Question: Where do the fractions 1/3, 1/2, 1/4 and 2/3 in vibrational hyperpolarisabilities come from?

I am trying to understand the vibrational part of a molecule's hyperpolarisabilities in the double-harmonic approximation. The static values are written β^v = [μα] and γ^v = [α²] + [μβ], and at optical frequencies each bracket is supposed to be multiplied by a simple fraction that depends on the process. How are the brackets and the fractions derived? If the nuclei cannot follow the light, why is anything left at all? And for the dc Kerr effect of N₂, can I just take one third of the static value?

Answer

Each bracket is a sum of terms, three for [μα], three for [α²] and four for [μβ]. In each term a vibration is driven at one particular combination of the field frequencies. When the optical frequency goes to infinity, the terms whose combination is zero keep their static value and the others vanish, so the fractions count the terms that remain. For N₂ one third is right for a diagonal tensor component, but the birefringence of randomly oriented molecules has a different fraction, derived in section 8.

1. Premises and conventions

(a) The molecule is neutral, and its centre of mass and orientation are held fixed. It couples to a uniform electric field F(t) through its dipole moment. Units are SI. The indices i, j, k, l are Cartesian and are summed when repeated; the labels z, X and Z name fixed axes and are not summed.

(b) The electrons stay in a nondegenerate ground state and follow both the nuclei and the field instantaneously. All frequencies are thus taken to lie far below the electronic excitation frequencies. The nuclei move on the energy surface

U(Q,F) = V(Q) − μ_i(Q) F_i − (1/2) α_ij(Q) F_i F_j − (1/6) β_ijk(Q) F_i F_j F_k − (1/24) γ_ijkl(Q) F_i F_j F_k F_l − …   (1)

Here μ, α, β and γ are the static electronic dipole moment, polarisability and hyperpolarisabilities at the geometry Q. They are derivatives of U with respect to the field, so they are symmetric in all their indices.

(c) The Q_a are mass-weighted normal coordinates, measured from the field-free equilibrium, with angular frequencies ω_a > 0. "Double harmonic" means two assumptions: V is quadratic in the Q_a, and each electrical property is linear in them,

V = (1/2) Σ_a ω_a² Q_a²,
μ_i(Q) = μ_i(0) + Σ_a μ′_i Q_a,   (2)

and likewise for α, β and γ. A prime is the derivative ∂/∂Q_a at equilibrium. It carries the mode label a of the sum in which it stands.

(d) The field is switched on slowly from the remote past, when the vibrations were in a stationary state or a thermal mixture of such states. There is no damping, and no frequency that drives a mode coincides with ±ω_a.

(e) The field is written F_j(t) = Σ F_j(ω), where F_j(ω) is a constant amplitude times exp(−iωt). The sum contains each positive and each negative frequency once, and zero once if there is a static field. The field is real, so F_j(−ω) is the complex conjugate of F_j(ω). The response tensors are defined by the first, second and third orders of the dipole moment p:

p_i⁽¹⁾ = Σ α_ij(−ω₁;ω₁) F_j(ω₁),
p_i⁽²⁾ = (1/2) Σ β_ijk(−ω_σ;ω₁,ω₂) F_j(ω₁) F_k(ω₂),
p_i⁽³⁾ = (1/6) Σ γ_ijkl(−ω_σ;ω₁,ω₂,ω₃) F_j(ω₁) F_k(ω₂) F_l(ω₃).   (3)

Each of ω₁, ω₂, ω₃ runs independently over all frequencies in the field, and ω_σ is the sum of those that appear. The tensors are taken symmetric under permutations of the pairs (j,ω₁), (k,ω₂), (l,ω₃), since an unsymmetric part would cancel in the sums. With these factors, all processes of a given order have the same static limit.

2. Each mode is a driven oscillator

Insert (2) into (1) and add the nuclear kinetic energy, with momenta P_a. The Hamiltonian is

H = U(0,F) + Σ_a [ P_a²/2 + ω_a² Q_a²/2 − Q_a f_a ],   (4)

where the force that the field exerts on mode a is

f_a = μ′_i F_i + (1/2) α′_ij F_i F_j + (1/6) β′_ijk F_i F_j F_k + …   (5)

This force does not depend on the coordinates. The Heisenberg equations dQ_a/dt = P_a and dP_a/dt = −ω_a² Q_a + f_a are therefore linear, and the expectation value q_a = ⟨Q_a⟩ obeys

d²q_a/dt² + ω_a² q_a = f_a(t).   (6)

By premise (d), ⟨Q_a⟩ and ⟨P_a⟩ start from zero. Neither (6) nor this initial condition contains ħ or the temperature, so the results below contain neither.

The dipole operator is −∂H/∂F_i. The term −∂U(0,F)/∂F_i is the electronic response at the equilibrium geometry. The rest is by definition the vibrational part. It is linear in the Q_a, so its expectation value is

p_i^v = Σ_a q_a ∂f_a/∂F_i = Σ_a q_a [ μ′_i + α′_ij F_j + (1/2) β′_ijk F_j F_k + … ].   (7)

The derivative γ′ enters the force at fourth order in the field. It enters the bracket of (7) at third order, where it multiplies a q_a that is at least of first order. It therefore contributes nothing to p^v through third order.

3. Solving for the displacement

Take one component of the force, switched on as exp[(η − iΩ)t] with η > 0. The solution of (6) that vanishes in the remote past is this same exponential divided by ω_a² + (η − iΩ)². As η → 0, a force component at frequency Ω is thus multiplied by

λ_a(Ω) = 1/(ω_a² − Ω²).   (8)

This function is even in Ω, and λ_a(0) = 1/ω_a².

A product of field components oscillates at the sum of their frequencies. Applying (8) to the three terms of (5) gives the displacement order by order:

q_a⁽¹⁾ = Σ λ_a(ω₁) μ′_j F_j(ω₁),
q_a⁽²⁾ = (1/2) Σ λ_a(ω₁+ω₂) α′_jk F_j(ω₁) F_k(ω₂),
q_a⁽³⁾ = (1/6) Σ λ_a(ω₁+ω₂+ω₃) β′_jkl F_j(ω₁) F_k(ω₂) F_l(ω₃).   (9)

4. The brackets at arbitrary frequencies

First order. Equation (7) gives Σ_a μ′_i q_a⁽¹⁾, and comparison with (3) yields

α^v_ij(−ω;ω) = Σ_a μ′_i μ′_j λ_a(ω).   (10)

Second order. Each mode contributes μ′_i q_a⁽²⁾ + α′_ij F_j q_a⁽¹⁾ to (7). By (9), the factor multiplying F_j(ω₁) F_k(ω₂) is

(1/2) μ′_i α′_jk λ_a(ω_σ) + α′_ij μ′_k λ_a(ω₂).

To extract β we must average over the two orderings of (j,ω₁) and (k,ω₂), and multiply by 2 to undo the 1/2 in (3). Together these steps amount to adding the two orderings. The first term is the same in both and loses its 1/2, while the second produces two different terms. Hence β^v = [μα], with

[μα] = Σ_a [ μ′_i α′_jk λ_a(ω_σ) + μ′_j α′_ik λ_a(ω₁) + μ′_k α′_ij λ_a(ω₂) ].   (11)

Third order. Each mode contributes

μ′_i q_a⁽³⁾ + α′_ij F_j q_a⁽²⁾ + (1/2) β′_ijk F_j F_k q_a⁽¹⁾.

The factor multiplying F_j(ω₁) F_k(ω₂) F_l(ω₃) is

(1/6) μ′_i β′_jkl λ_a(ω_σ) + (1/2) α′_ij α′_kl λ_a(ω₂+ω₃) + (1/2) β′_ijk μ′_l λ_a(ω₃).

Averaging over the six orderings and multiplying by 6 amounts to adding the six orderings. The first term is the same in all six, which cancels its 1/6. The second takes three different forms, according to which of j, k, l is paired with i, and each form occurs twice, which cancels its 1/2. The third also takes three forms, according to which of j, k, l sits on μ′, and again each occurs twice. Hence γ^v = [α²] + [μβ], with

[α²] = Σ_a [ α′_ij α′_kl λ_a(ω₂+ω₃) + α′_ik α′_jl λ_a(ω₁+ω₃) + α′_il α′_jk λ_a(ω₁+ω₂) ],   (12)

[μβ] = Σ_a [ μ′_i β′_jkl λ_a(ω_σ) + μ′_j β′_ikl λ_a(ω₁) + μ′_k β′_ijl λ_a(ω₂) + μ′_l β′_ijk λ_a(ω₃) ].   (13)

Equations (10) to (13) follow one rule. Attach the frequency −ω_σ to the index i, and split the indices into two nonempty groups in all possible ways. Each group gives one property derivative, and λ_a is evaluated at the total frequency of either group. The two totals are opposite and λ_a is even, so the choice does not matter.

5. The static values

Set all frequencies to zero and mark the static brackets with a subscript 0:

[μα]₀ = Σ_a (μ′_i α′_jk + μ′_j α′_ik + μ′_k α′_ij)/ω_a²,
[α²]₀ = Σ_a (α′_ij α′_kl + α′_ik α′_jl + α′_il α′_jk)/ω_a²,
[μβ]₀ = Σ_a (μ′_i β′_jkl + μ′_j β′_ikl + μ′_k β′_ijl + μ′_l β′_ijk)/ω_a².   (14)

For a diagonal component, with all indices along one axis z, the terms within each bracket are equal. Dropping the indices,

[μα]₀ = 3 Σ_a μ′α′/ω_a²,
[α²]₀ = 3 Σ_a α′²/ω_a²,
[μβ]₀ = 4 Σ_a μ′β′/ω_a².   (15)

These factors can be checked from the energy. In a static field, completing the square in (4) puts the minimum at Q_a = f_a/ω_a² and shifts every level by −Σ_a f_a²/(2ω_a²). For a field along z,

f_a² = μ′² F² + μ′α′ F³ + (α′²/4 + μ′β′/3) F⁴ + …

Equating the shift to −α^v F²/2 − β^v F³/6 − γ^v F⁴/24 gives β^v = 3 Σ_a μ′α′/ω_a² and γ^v = Σ_a (3α′² + 4μ′β′)/ω_a², in agreement with (15).

6. The infinite-optical-frequency limit

Let each applied frequency be 0 or ±ω. The argument of every λ_a is then an integer multiple nω, and the ratio of a term to its static value is

r_a(nω) = ω_a² λ_a(nω) = 1/(1 − n²ω²/ω_a²).   (16)

For n = 0 the ratio is 1 at any ω. For n ≠ 0 it tends to zero as −ω_a²/(n²ω²). The limit ω → ∞ is taken with the electronic derivatives held fixed. In view of premise (b), it describes light far above all the vibrational frequencies and far below the electronic ones.

Now list the arguments of λ_a, in the order in which they occur in (11), (12) and (13), and count the zeros.

Pockels effect, β(−ω;ω,0).
[μα] has ω, ω, 0. One term of three remains.

Second-harmonic generation (SHG), β(−2ω;ω,ω).
[μα] has 2ω, ω, ω. No term remains.

dc Kerr effect, γ(−ω;ω,0,0).
[α²] has 0, ω, ω. One term of three remains.
[μβ] has ω, ω, 0, 0. Two terms of four remain.

dc-field-induced SHG, γ(−2ω;ω,ω,0).
[α²] has ω, ω, 2ω. No term remains.
[μβ] has 2ω, ω, ω, 0. One term of four remains.

Third-harmonic generation (THG), γ(−3ω;ω,ω,ω).
[α²] has 2ω, 2ω, 2ω. No term remains.
[μβ] has 3ω, ω, ω, ω. No term remains.

Degenerate four-wave mixing (DFWM), γ(−ω;ω,−ω,ω).
[α²] has 0, 2ω, 0. Two terms of three remain.
[μβ] has ω, ω, −ω, ω. No term remains.

The nonvanishing limits, for arbitrary indices, are therefore

Pockels: β^v_ijk → Σ_a α′_ij μ′_k/ω_a²,
dc Kerr: γ^v_ijkl → Σ_a (α′_ij α′_kl + μ′_k β′_ijl + μ′_l β′_ijk)/ω_a²,
dc-SHG: γ^v_ijkl → Σ_a μ′_l β′_ijk/ω_a²,
DFWM: γ^v_ijkl → Σ_a (α′_ij α′_kl + α′_il α′_jk)/ω_a².   (17)

For a diagonal component the static terms of a bracket are equal, and the count is the same for every mode. The fraction can then be taken outside the sum over modes, and comparison with (15) gives

Pockels: β^v → (1/3)[μα]₀,
SHG: β^v → 0,
dc Kerr: γ^v → (1/3)[α²]₀ + (1/2)[μβ]₀,
dc-SHG: γ^v → (1/4)[μβ]₀,
THG: γ^v → 0,
DFWM: γ^v → (2/3)[α²]₀.   (18)

For an off-diagonal component the static terms need not be equal, and the limit is given by (17).

7. Why something is left

In this limit the nuclei respond to the time-independent part of the force. They take up a shifted geometry, and the light probes the electronic properties of that geometry. This statement reproduces (18), as follows.

Apply a static field F₀ along z together with weak light. In (3) the optical frequency can occupy either of two positions in β and any of three in γ, so the light sees the polarisability

α^eff_ij = α_ij(−ω;ω) + β_ijz(−ω;ω,0) F₀ + (1/2) γ_ijzz(−ω;ω,0,0) F₀² + …   (19)

The static field shifts mode a by q_a = (μ′F₀ + α′F₀²/2 + …)/ω_a². By (1), the electronic polarisability −∂²U/∂F² along z then changes by

Σ_a q_a (α′ + β′F₀ + …) = Σ_a [ μ′α′ F₀ + (1/2)(α′² + 2μ′β′) F₀² + … ]/ω_a².

Comparison with (19) gives the Pockels and dc Kerr lines of (18). The same shift changes the electronic β by Σ_a β′q_a = F₀ Σ_a μ′β′/ω_a² to first order, which is the dc-SHG line.

In DFWM there is no static field, but the light supplies a constant force. For F = E cos ωt the term α′F²/2 has the time average α′E²/4, so q_a = α′E²/(4ω_a²). Through (7) this gives a dipole Σ_a α′²E³ cos ωt/(4ω_a²). In (3) the amplitudes at ±ω are E/2 and there are three orderings of (ω,−ω,ω), so the third-order dipole at this frequency is γE³ cos ωt/8. Hence γ^v = 2 Σ_a α′²/ω_a², which is the DFWM line.

8. The Kerr effect of a homonuclear diatomic molecule

A molecule such as N₂ consists of two like atoms, so inversion through the midpoint leaves it unchanged at every bond length R. Then U is even in F, and μ and β vanish at every R. So do μ′ and β′, and with them α^v, [μα] and [μβ]. What remains is [α²] for the single stretching mode, of frequency ω_v.

For atoms of mass M the reduced mass is m = M/2, the normal coordinate is Q = √m (R − R_e) with R_e the equilibrium length, and the force constant is K = mω_v². Write D_ij = dα_ij/dR at R_e, so that α′_ij = D_ij/√m. With r = 1/(1 − ω²/ω_v²), equation (12) becomes

γ^v_ijkl(−ω;ω,0,0) = [ D_ij D_kl + r (D_ik D_jl + D_il D_jk) ]/K.   (20)

By axial symmetry D has one principal value D∥ along the bond and two equal values D⊥ across it. With z along the bond,

γ^v_zzzz = (1 + 2r) D∥²/K.   (21)

The static case is r = 1 and the infinite-frequency limit is r = 0, so their ratio is the 1/3 of (18).

Now take a gas of such molecules, with their axes held in a uniform distribution of directions. This premise defines the share of the birefringence that comes from γ^v, without alignment by the field. Put the static field along the laboratory axis Z and polarise the light along Z or X. The two relevant averages are γ∥ = ⟨γ^v_ZZZZ⟩ and γ⊥ = ⟨γ^v_XXZZ⟩, where the angle brackets now mean an average over directions.

Introduce the mean slope s = (D∥ + 2D⊥)/3 and the anisotropy g = D∥ − D⊥. If u is the unit vector along the bond,

D_ij = s δ_ij + g (u_i u_j − δ_ij/3).

Put u_Z = cos θ and u_X = sin θ cos φ. Integration over the sphere gives ⟨u_Z²⟩ = ⟨u_X²⟩ = 1/3, ⟨u_Z⁴⟩ = 1/5 and ⟨u_X²u_Z²⟩ = (1/2)(1/3 − 1/5) = 1/15. The cross terms between s and g average to zero, which leaves

⟨D_ZZ²⟩ = s² + (1/5 − 1/9) g² = s² + 4g²/45,
⟨D_XX D_ZZ⟩ = s² + (1/15 − 1/9) g² = s² − 2g²/45,
⟨D_XZ²⟩ = g²/15.   (22)

Inserting these into (20),

γ∥ = (1 + 2r)(s² + 4g²/45)/K,
γ⊥ = (s² − 2g²/45 + 2r g²/15)/K,   (23)

and their difference is

Δγ = γ∥ − γ⊥ = [ 2g²/15 + 2r (s² + g²/45) ]/K.   (24)

Take the gas to be dilute, with number density N, so that the refractive index obeys n² = 1 + Nα^eff/ε₀. To first order in N this is n = 1 + Nα^eff/(2ε₀), and (19) gives the vibrational birefringence

n∥ − n⊥ = N Δγ F₀²/(4ε₀).   (25)

The average γ∥ is built from diagonal components and keeps the fraction 1/3. For the difference, setting r = 0 and r = 1 in (24) gives

Δγ(∞)/Δγ(0) = 3g²/(45s² + 4g²).   (26)

This ratio lies between 0 and 3/4, and it equals 1/3 if and only if g² = 9s². The mean slope s has dropped out of Δγ(∞), which equals ⟨(D_ZZ − D_XX) D_ZZ⟩/K. The first factor contains no s and averages to zero, so the part s of the second factor contributes nothing.

The mean slope does enter the approach to the limit. For g ≠ 0 and D∥ ≠ 0, equations (21) and (24) give

γ^v_zzzz(ω)/γ^v_zzzz(∞) = 1 − 2/(ω²/ω_v² − 1),
Δγ(ω)/Δγ(∞) = 1 − (15s²/g² + 1/3)/(ω²/ω_v² − 1).   (27)

9. Numbers for a model of N₂

Take two atoms of mass M = 14 amu. The other molecular parameters are assumed round values: a vibrational wavenumber of 2400 cm⁻¹, and slopes D∥ = 12 and D⊥ = 4 in units of e²a₀/E_h. Here e is the elementary charge, a₀ the Bohr radius and E_h the hartree. The results below belong to this model and are not measured properties of N₂.

These inputs give K = 2380 N/m, and s = 6.67 and g = 8 in the units of the slopes. For light of wavelength 633 nm, ω/ω_v = 6.58 and r = −0.0236. The values from (21), (23) and (24) follow, in the atomic unit e⁴a₀⁴/E_h³ = 6.24 × 10⁻⁶⁵ C m⁴/V³.

γ^v_zzzz: static 283, at 633 nm 89.9, infinite-frequency limit 94.4.

γ∥: static 98.6, at 633 nm 31.3, infinite-frequency limit 32.9.

γ⊥: static 32.9, at 633 nm 27.1, infinite-frequency limit 27.3.

Δγ: static 65.7, at 633 nm 4.17, infinite-frequency limit 5.59.

In the first two rows the limit is one third of the static value. For Δγ the fraction (26) is 0.0851, so taking one third of the static value would overestimate the limit by a factor of 3.92. The birefringence also approaches its limit more slowly than the axial component does. By (27), at 633 nm γ^v_zzzz lies 4.7 % below its limit, whereas Δγ lies 25 % below its own.

The ratio of the dc Kerr γ^v to its static value is plotted against ω/ω_v, above the vibrational resonance, for γ^v_zzzz from (21) and for Δγ from (24), with the model slopes D∥ = 12 and D⊥ = 4 in units of e²a₀/E_h. Both curves rise towards their limits from below, the first to 1/3 and the second only to 0.0851. The difference Δγ is negative up to ω/ω_v = 3.43 and is still well short of its limit at 633 nm, marked by the vertical line.

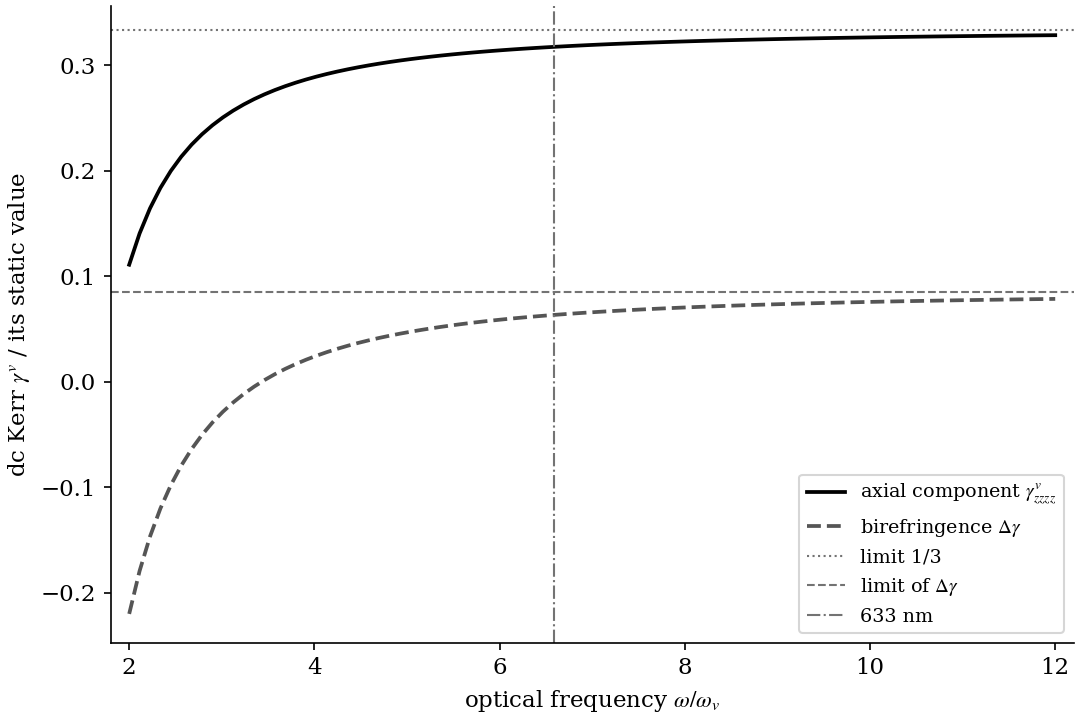

For a density N = 2.5 × 10¹⁹ cm⁻³ and a static field F₀ = 10 kV/cm, equation (25) gives the model a vibrational Kerr birefringence of n∥ − n⊥ = 1.84 × 10⁻¹⁶ at 633 nm.